\section*{Moment bounds on the centroid and width of a collective resonance}

The static polarizability and two ground-state expectation values confine the centroid of a dipole spectrum to an interval and put a ceiling on its width. This page proves these bounds and then solves a two-mode model of a metal cluster in closed form. The model shows how far each bound lies from the true value, that the limits on centroid and width cannot be tightened without further information, and what goes wrong if the nonlocal part of a pseudopotential is left out of the first moment.

\subsection*{Conventions and statement}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and quote numerical energies in eV. The system is a cluster of $N$ valence electrons bound by fixed ions. Its Hamiltonian $H$ has a nondegenerate ground state $|0\rangle$ and excited states $|n\rangle$ with excitation energies $\omega_n>0$. The dipole operator along $z$, the strengths and the moments are
\begin{equation}
D=\sum_{i=1}^{N}z_i,\qquad S_n=|\langle n|D|0\rangle|^2,\qquad m_k=\sum_{n\neq0}\omega_n^k\,S_n .
\label{eq:moments}
\end{equation}
We assume that the five moments $m_{-1},\dots,m_3$ are finite and nonzero. A \emph{line} is an excitation energy with nonzero strength, degenerate states being counted together.

The centroid and the variance of the spectrum are
\begin{equation}
\bar E=\frac{m_1}{m_0},\qquad \sigma^2=\frac{m_2}{m_0}-\bar E^2 .
\label{eq:centroid}
\end{equation}
On this page \emph{width} means $\sigma$, the standard deviation of the whole strength distribution. From the odd moments we form two energies,
\begin{equation}
E_1=\sqrt{\frac{m_1}{m_{-1}}},\qquad E_3=\sqrt{\frac{m_3}{m_1}},
\label{eq:E13}
\end{equation}
whose subscripts name the highest moment used and do not label states. The bounds to be proved are
\begin{equation}
E_1\le\frac{m_1}{m_0}\le\frac{m_2}{m_1}\le E_3
\label{eq:chain}
\end{equation}
and
\begin{equation}
\sigma^2\le\sigma_{\max}^2\equiv\frac{E_3^2-E_1^2}{4}.
\label{eq:width}
\end{equation}

\subsection*{The odd moments without the excited states}

A uniform field $\mathcal E$ along $z$ adds $\mathcal E D$ to the Hamiltonian. Linear response gives the polarizability at frequency $\omega$, away from the lines, as
\begin{equation}
\alpha(\omega)=\sum_{n\neq0}\frac{2\omega_nS_n}{\omega_n^2-\omega^2},\qquad
\alpha\equiv\alpha(0)=2m_{-1}.
\label{eq:alpha}
\end{equation}
In a static field the second-order shift of the ground-state energy is $-\alpha\mathcal E^2/2$, so a ground-state calculation in a field determines $m_{-1}$.

For the other two odd moments, define $C=[H,D]$, whose matrix elements are $\langle n|C|0\rangle=\omega_n\langle n|D|0\rangle$. Inserting a complete set of states into the double commutators gives
\begin{equation}
m_1=\tfrac12\langle0|[D,[H,D]]|0\rangle,\qquad
m_3=\tfrac12\langle0|[C^\dagger,[H,C]]|0\rangle .
\label{eq:sumrules}
\end{equation}

Let $H$ consist of the kinetic energy, the Coulomb repulsion, and a pseudopotential with a local part and a spin-independent nonlocal part $v$ of kernel $v(\mathbf r,\mathbf r')$. The repulsion and the local part commute with $D$ and drop out of $m_1$. The kinetic energy contributes $[z,[p^2/2,z]]=1$ per electron to the double commutator. The nonlocal part contributes $[z,[v,z]]=2zvz-z^2v-vz^2$, an operator with kernel $-(z-z')^2\,v(\mathbf r,\mathbf r')$. With $\gamma$ the spin-summed one-body density matrix of the ground state, normalized to $N$, the first moment is therefore
\begin{equation}
m_1=\frac N2(1+\kappa),\qquad
\kappa=-\frac1N\iint(z-z')^2\,v(\mathbf r,\mathbf r')\,\gamma(\mathbf r',\mathbf r)\,d^3r\,d^3r' .
\label{eq:kappa}
\end{equation}
Since $m_1>0$, we have $\kappa>-1$. The lower bound on the centroid becomes
\begin{equation}
E_1=\sqrt{\frac{N(1+\kappa)}{\alpha}} .
\label{eq:E1}
\end{equation}
For a local potential $\kappa=0$, and we recover the Thomas--Reiche--Kuhn sum rule $m_1=N/2$ together with $E_1=\sqrt{N/\alpha}$.

\subsection*{Proof of the bounds}

\paragraph{Centroid.}
Write $m_{k-1}m_{k+1}-m_k^2$ as a double sum and symmetrize it in the two indices. For $k=0,1,2$ this gives
\begin{equation}
m_{k-1}m_{k+1}-m_k^2=\frac12\sum_{n,l\neq0}S_nS_l\,(\omega_n\omega_l)^{k-1}(\omega_n-\omega_l)^2\ge0 .
\label{eq:pairs}
\end{equation}
The ratios $r_k=m_k/m_{k-1}$ thus obey $r_0\le r_1\le r_2\le r_3$. Because $E_1^2=r_0r_1$ and $E_3^2=r_2r_3$, it follows that $E_1\le r_1$ and $r_2\le E_3$, which is Eq.~\eqref{eq:chain}. For a single line the double sum vanishes and all four energies coincide. For two or more lines it is positive and all three inequalities are strict.

\paragraph{Width.}
Consider the sum of non-negative terms
\begin{equation}
\mathcal R=\frac1{m_1}\sum_{n\neq0}\frac{S_n}{\omega_n}\Big[\omega_n(2\bar E-\omega_n)-E_1^2\Big]^2 .
\label{eq:squares}
\end{equation}
Expanding the square produces three pieces. The square of the first term in the bracket gives $4\bar E^2-4\bar E\,m_2/m_1+E_3^2$, which equals $E_3^2-4\sigma^2$ because $\bar E\,m_2/m_1=m_2/m_0$. The cross term gives $-2E_1^2(2\bar E m_0-m_1)/m_1=-2E_1^2$. The square of the last term gives $E_1^4\,m_{-1}/m_1=E_1^2$. Adding them,
\begin{equation}
\mathcal R=E_3^2-E_1^2-4\sigma^2\ge0 ,
\label{eq:remainder}
\end{equation}
which is Eq.~\eqref{eq:width}.

Equality requires the bracket in Eq.~\eqref{eq:squares} to vanish on every line, that is, $(\omega_n-\bar E)^2=\bar E^2-E_1^2$. The spectrum is then either a single line or two lines placed symmetrically about the centroid, and two such lines must have equal strength for $\bar E$ to be their mean. Conversely, two equally strong lines at $\bar E\pm\sigma$ have $E_1^2=\bar E^2-\sigma^2$, so both brackets vanish. A nonzero width therefore reaches $\sigma_{\max}$ if and only if the spectrum is a doublet of equal strengths.

Both proofs rest on $\omega_n>0$, $S_n\ge0$ and the finiteness of the moments. They therefore apply as well to a spectrum from linear-response time-dependent density functional theory that has these properties, provided that all five moments are taken from that same spectrum.

\subsection*{The smallest model: one bright and one dark mode}

A single line turns every bound into an equality with $\sigma=0$, so a model with nonzero width needs at least two lines. We build one for a small model cluster of a wiring metal. All its parameters are assumed, and the results are those of the model.

The bright mode is the motion of the electronic centre of mass, described by
\begin{equation}
Q=\frac1{\sqrt N}\sum_i z_i,\qquad P=\frac1{\sqrt N}\sum_i p_{z,i},\qquad [Q,P]=i,\qquad D=\sqrt N\,Q .
\label{eq:collective}
\end{equation}
Under an orthogonal change of the coordinates $z_i$ that has $Q$ as its first new coordinate, the kinetic energy splits into $P^2/2$ and terms belonging to the internal motion. We represent the nonlocal potential by the momentum-dependent operator $v=\kappa p^2/2$. It has $[z,[v,z]]=\kappa$, so its coefficient is the $\kappa$ of Eq.~\eqref{eq:kappa}, and it adds $\kappa P^2/2$ to the centre-of-mass energy.

We replace the internal motion by one oscillator with coordinate $q$, momentum $p_q$ and frequency $\omega_d$. This mode is dark, meaning that $D$ does not contain $q$. We take the potential energy to be quadratic in $Q$ and $q$:
\begin{equation}
H=\frac{1+\kappa}{2}P^2+\frac12p_q^2+\frac12\omega_0^2Q^2+\frac12\omega_d^2q^2+\lambda\,\omega_0\omega_d\,Qq .
\label{eq:model}
\end{equation}
Here $\omega_0$ is the frequency that the bright mode would have at $\kappa=\lambda=0$, and $\lambda$ is a dimensionless coupling. We require $\omega_0>0$, $\omega_d>0$, $\kappa>-1$ and $0<\lambda<1$, which makes both the kinetic and the potential energy positive definite.

\subsection*{The bounds in the model}

We first find the odd moments without solving for the spectrum. The commutators are
\begin{equation}
C=-i(1+\kappa)\sqrt N\,P,\qquad
[H,C]=(1+\kappa)\sqrt N\,\big(\omega_0^2Q+\lambda\omega_0\omega_d\,q\big),
\label{eq:commutators}
\end{equation}
so both double commutators in Eq.~\eqref{eq:sumrules} are constants: $[D,C]=N(1+\kappa)$ and $[C^\dagger,[H,C]]=N(1+\kappa)^2\omega_0^2$.

A static field moves the minimum of the potential and leaves its curvature unchanged, so the ground-state energy shifts by the depth of the new minimum. Minimizing over $q$ gives $q=-\lambda\omega_0Q/\omega_d$ and leaves $\tfrac12(1-\lambda^2)\omega_0^2Q^2+\mathcal E\sqrt N\,Q$. The minimum of this over $Q$ is $-N\mathcal E^2/[2(1-\lambda^2)\omega_0^2]$. Hence
\begin{equation}
\alpha=2m_{-1}=\frac{N}{(1-\lambda^2)\,\omega_0^2},\qquad
m_1=\frac N2(1+\kappa),\qquad
m_3=\frac N2(1+\kappa)^2\omega_0^2 ,
\label{eq:odd}
\end{equation}
and the bounds are
\begin{equation}
E_3=\sqrt{1+\kappa}\;\omega_0,\qquad
E_1=\sqrt{1-\lambda^2}\;E_3,\qquad
\sigma_{\max}=\frac\delta2,\qquad
\delta\equiv\sqrt{E_3^2-E_1^2}=\lambda E_3 .
\label{eq:modelbounds}
\end{equation}
Thus $E_3$ is the frequency of the bright mode with $q$ held fixed, and $E_1$ is its frequency in the potential obtained by letting $q$ relax at each $Q$. None of the three odd moments depends on $\omega_d$.

\subsection*{The spectrum in closed form}

The canonical rescaling $x=Q/\sqrt{1+\kappa}$, $p_x=\sqrt{1+\kappa}\,P$ gives both modes unit mass and turns the dipole operator into $D=\sqrt{2m_1}\,x$. The Hamiltonian becomes
\begin{equation}
H=\frac12\big(p_x^2+p_q^2\big)+\frac12\begin{pmatrix}x&q\end{pmatrix}K\begin{pmatrix}x\\q\end{pmatrix},\qquad
K=\begin{pmatrix}E_3^2&\delta\,\omega_d\\ \delta\,\omega_d&\omega_d^2\end{pmatrix}.
\label{eq:K}
\end{equation}
The eigenvalues of $K$ are the squared normal frequencies $\omega_\pm^2$. The determinant gives $\omega_+\omega_-=E_1\omega_d$, and the trace gives $\omega_+^2+\omega_-^2=E_3^2+\omega_d^2$. Combining the two yields the sum $T$ and the difference $U$ of the frequencies:
\begin{equation}
\omega_\pm=\frac{T\pm U}{2},\qquad
T=\sqrt{(E_1+\omega_d)^2+\delta^2},\qquad
U=\sqrt{(E_1-\omega_d)^2+\delta^2}.
\label{eq:lines}
\end{equation}

Since $D$ is linear in the normal coordinates, it connects the ground state to the two one-quantum states and to no others. A normal coordinate of frequency $\omega_\pm$ has the matrix element $(2\omega_\pm)^{-1/2}$ between these states and the ground state. Let $f_\pm$ be the squared $x$ components of the normalized eigenvectors of $K$. They satisfy $f_++f_-=1$ and $f_+\omega_+^2+f_-\omega_-^2=K_{11}=E_3^2$, and with $\omega_+^2-\omega_-^2=TU$ we obtain
\begin{equation}
S_\pm=\frac{m_1f_\pm}{\omega_\pm},\qquad
f_\pm=\frac12\left(1\pm\frac{E_3^2-\omega_d^2}{TU}\right).
\label{eq:strengths}
\end{equation}
Every moment is then one element of a power of $K$:
\begin{equation}
m_k=m_1\big(f_+\omega_+^{k-1}+f_-\omega_-^{k-1}\big)=m_1\big(K^{(k-1)/2}\big)_{11}.
\label{eq:powers}
\end{equation}
For $k=3$ this gives $m_3=m_1E_3^2$. For $k=-1$ it gives $m_{-1}=m_1\omega_d^2/\det K=m_1/E_1^2$. Both agree with Eq.~\eqref{eq:odd}.

The even moments need the positive square root $L=K^{1/2}$, which has trace $T$ and determinant $E_1\omega_d$. The Cayley--Hamilton theorem, $L^2-TL+E_1\omega_d\mathbf 1=0$, gives
\begin{equation}
L=\frac{K+E_1\omega_d\mathbf 1}{T},\qquad
L^{-1}=\frac{T\mathbf 1-L}{E_1\omega_d}.
\label{eq:root}
\end{equation}
By Eq.~\eqref{eq:powers}, $m_2/m_1=L_{11}$ and $m_0/m_1=(L^{-1})_{11}$. Using $T^2=E_3^2+\omega_d^2+2E_1\omega_d$, we find
\begin{equation}
\bar E=\frac{E_1T}{E_1+\omega_d}=E_1\sqrt{1+\frac{\delta^2}{(E_1+\omega_d)^2}},\qquad
\frac{m_2}{m_1}=\frac{E_3^2+E_1\omega_d}{T}.
\label{eq:even}
\end{equation}
The variance follows from $\sigma^2=\bar E\,(m_2/m_1-\bar E)$:
\begin{equation}
\sigma^2=\frac{\delta^2E_1\omega_d}{(E_1+\omega_d)^2},\qquad
\frac{\sigma}{\sigma_{\max}}=\frac{2\sqrt{E_1\omega_d}}{E_1+\omega_d}.
\label{eq:sigma}
\end{equation}
Finally, since $\bar E$ is the strength-weighted mean of $\omega_+$ and $\omega_-$, the two lines hold the following shares of the total strength:
\begin{equation}
\frac{S_\pm}{m_0}=\frac12\left[1\pm\frac{T\,(E_1-\omega_d)}{U\,(E_1+\omega_d)}\right].
\label{eq:shares}
\end{equation}

\subsection*{Comparison with the general statement}

Each link of Eq.~\eqref{eq:chain} now has an explicit gap:
\begin{equation}
\begin{aligned}
\bar E^2-E_1^2&=\frac{\delta^2E_1^2}{(E_1+\omega_d)^2},\\
\frac{m_2}{m_1}-\bar E&=\frac{\delta^2\omega_d}{(E_1+\omega_d)\,T},\\
E_3^2-\Big(\frac{m_2}{m_1}\Big)^2&=\frac{\delta^2\omega_d^2}{T^2}.
\end{aligned}
\label{eq:gaps}
\end{equation}
All three are positive, as Eq.~\eqref{eq:pairs} demands of a spectrum with two lines. They close together as $\lambda\to0$, where the dark mode decouples.

The width bound is, by Eq.~\eqref{eq:sigma}, the inequality between the geometric and the arithmetic mean of $E_1$ and $\omega_d$. Its gap is
\begin{equation}
\sigma_{\max}^2-\sigma^2=\frac{\delta^2}{4}\left(\frac{E_1-\omega_d}{E_1+\omega_d}\right)^2 ,
\label{eq:widthgap}
\end{equation}
which vanishes at $\omega_d=E_1$. At that point Eq.~\eqref{eq:shares} gives $S_+=S_-$, so the model produces the doublet of equal strengths required by Eq.~\eqref{eq:squares}.

Now vary $\omega_d$ with the other parameters fixed, so that $m_{-1}$, $m_1$ and $m_3$ stay fixed too. By Eq.~\eqref{eq:even} the centroid falls monotonically from $E_3$ at $\omega_d\to0$ to $E_1$ at $\omega_d\to\infty$ and passes through every value between them. By Eq.~\eqref{eq:sigma} the width takes every value in $0<\sigma\le\sigma_{\max}$. Any pair $0<E_1<E_3$ can be produced by a choice of $\omega_0$ and $\lambda$. Consequently no narrower interval for $\bar E$ and no lower ceiling for $\sigma$ can be deduced from these three moments, and they imply no positive lower bound on $\sigma$.

The two limits show how the width can vanish while $E_3-E_1$ stays fixed. As $\omega_d\to0$, the upper line tends to $E_3$ and takes all of $m_0$ and $m_1$, but it supplies just the fraction $E_1^2/E_3^2=1-\lambda^2$ of $m_{-1}$. The remaining fraction $\lambda^2$ belongs to the lower line, whose strength and energy both tend to zero. As $\omega_d\to\infty$, the lower line tends to $E_1$ and takes all of $m_0$ and $m_1$, while the receding upper line keeps the fraction $\lambda^2$ of $m_3$. A weak line far from the main resonance can therefore hold the two bounds apart.

\subsection*{Numbers}

We assume $N=20$ electrons, $\omega_0=4$~eV, $\omega_d=5$~eV, $\lambda=0.3$ and $\kappa=-0.2$. Equation~\eqref{eq:odd} gives $\alpha=1017$ and $m_1=8.0$ in atomic units. From Eq.~\eqref{eq:modelbounds}, the centroid must lie between 3.413 and 3.578~eV, and the width cannot exceed 0.537~eV.

The solved spectrum has a main line at $\omega_-=3.283$~eV with the share 0.918 of the strength, and a satellite at $\omega_+=5.199$~eV with the share 0.082. The four energies of Eq.~\eqref{eq:chain} are, in order,
\begin{equation}
3.413\ \text{eV}<3.441\ \text{eV}<3.521\ \text{eV}<3.578\ \text{eV}.
\label{eq:numbers}
\end{equation}
The width is $\sigma=0.527$~eV, which is 0.982 of its ceiling.

The table repeats the calculation for the assumed values $\omega_d=0.5$, 2 and 20~eV, and for $\omega_d=E_1$. All rows have the same $E_1$, $E_3$ and $\sigma_{\max}$, and energies are in eV.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\omega_d$ & $\omega_-$ & $\omega_+$ & $S_+/m_0$ & $\bar E$ & $m_2/m_1$ & $\sigma$\\
\hline
0.5 & 0.477 & 3.581 & 0.9865 & 3.539 & 3.575 & 0.358\\
2 & 1.872 & 3.646 & 0.9059 & 3.479 & 3.556 & 0.518\\
3.413 & 2.918 & 3.992 & 0.5000 & 3.455 & 3.538 & 0.537\\
5 & 3.283 & 5.199 & 0.0825 & 3.441 & 3.521 & 0.527\\
20 & 3.408 & 20.030 & 0.0005 & 3.417 & 3.458 & 0.379\\
\hline
\end{tabular}
\end{center}

Down the table, the strength passes from the upper to the lower line and the centroid descends towards $E_1$. The third row has $\omega_d=E_1$, where the strengths are equal and $\sigma=\sigma_{\max}$.

The centroid sweeps the whole interval from $E_3=3.578$~eV down to $E_1=3.413$~eV as $\omega_d$ grows, although the three odd moments never change. The figure shows it together with $m_2/m_1$ at fixed $\omega_0=4$~eV, $\lambda=0.3$ and $\kappa=-0.2$. The two curves keep the order of Eq.~\eqref{eq:chain} throughout, and the gap between them, which equals $\sigma^2/\bar E$, is widest near $\omega_d=E_1$ and closes in both limits.

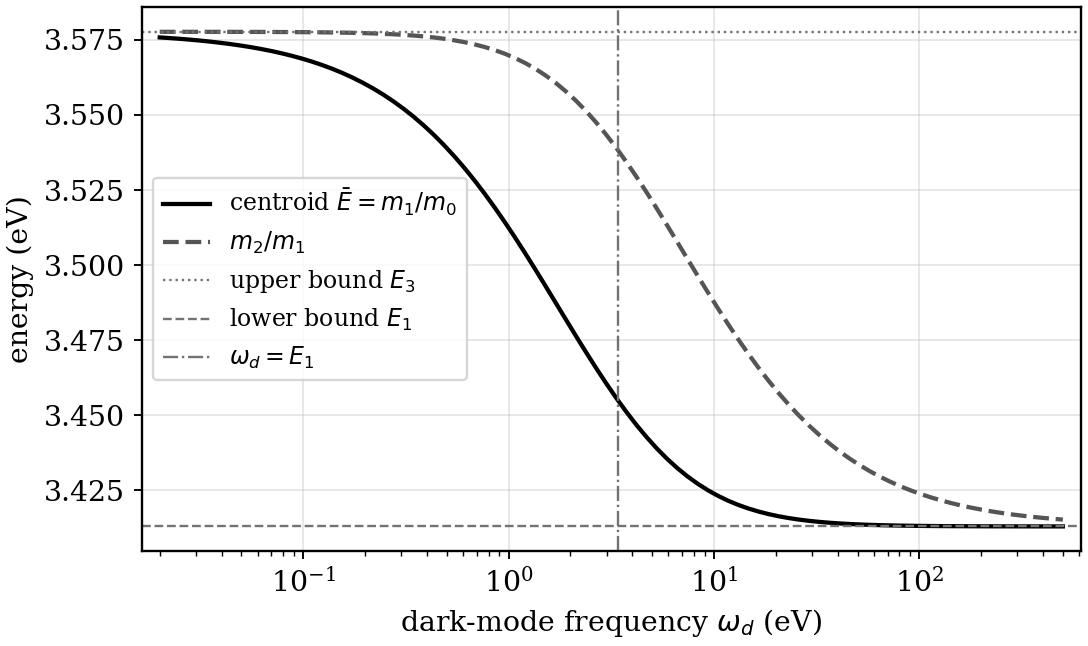

\subsection*{What the nonlocal term changes}

Suppose that $\alpha$ and $E_3$ are correct, but that the lower bound is formed with the local sum rule $m_1=N/2$. In place of $E_1$ one then has
\begin{equation}
E_{\mathrm{loc}}=\sqrt{\frac N\alpha}=\frac{E_1}{\sqrt{1+\kappa}} .
\label{eq:Eloc}
\end{equation}
For $\kappa>0$ this lies below $E_1$, so both bounds remain true with $E_{\mathrm{loc}}$ but are looser. For $\kappa<0$ it lies above $E_1$, and the proofs no longer cover it. In the model, Eqs.~\eqref{eq:even} and \eqref{eq:modelbounds} give
\begin{equation}
\begin{aligned}
E_{\mathrm{loc}}>\bar E&\iff\frac{-\kappa}{1+\kappa}>\frac{\delta^2}{(E_1+\omega_d)^2},\\
E_{\mathrm{loc}}>E_3&\iff\kappa<-\lambda^2 .
\end{aligned}
\label{eq:failure}
\end{equation}
The first condition is met for any negative $\kappa$ once $\omega_d$ is large enough. Our assumed parameters meet both: $E_{\mathrm{loc}}=3.816$~eV exceeds the centroid by 0.375~eV and also exceeds the upper bound $E_3$. The supposed ceiling on the variance, $(E_3^2-E_{\mathrm{loc}}^2)/4=-0.44$~eV$^2$, is then negative.

The polarizability in Eq.~\eqref{eq:odd} does not depend on $\kappa$. Setting $\kappa=0$ with the other parameters unchanged therefore keeps $\alpha$ but moves the centroid from 3.441 to 3.851~eV, inside the shifted interval from 3.816 to 4.000~eV. Two model clusters with the same $N$ and $\alpha$ can thus have centroid intervals that do not overlap.

Read in the other direction, $E_1\le\bar E$ and Eq.~\eqref{eq:E1} bound the nonlocal correction of any system that meets the premises of this page:
\begin{equation}
\kappa\le\frac{\alpha\bar E^2}{N}-1 .
\label{eq:kappabound}
\end{equation}
For the spectrum of Eq.~\eqref{eq:numbers} the right-hand side is $-0.187$, to be compared with the assumed $\kappa=-0.2$. A centroid of the full dipole spectrum that lies below $\sqrt{N/\alpha}$ implies $\kappa<0$, and hence $m_1<N/2$.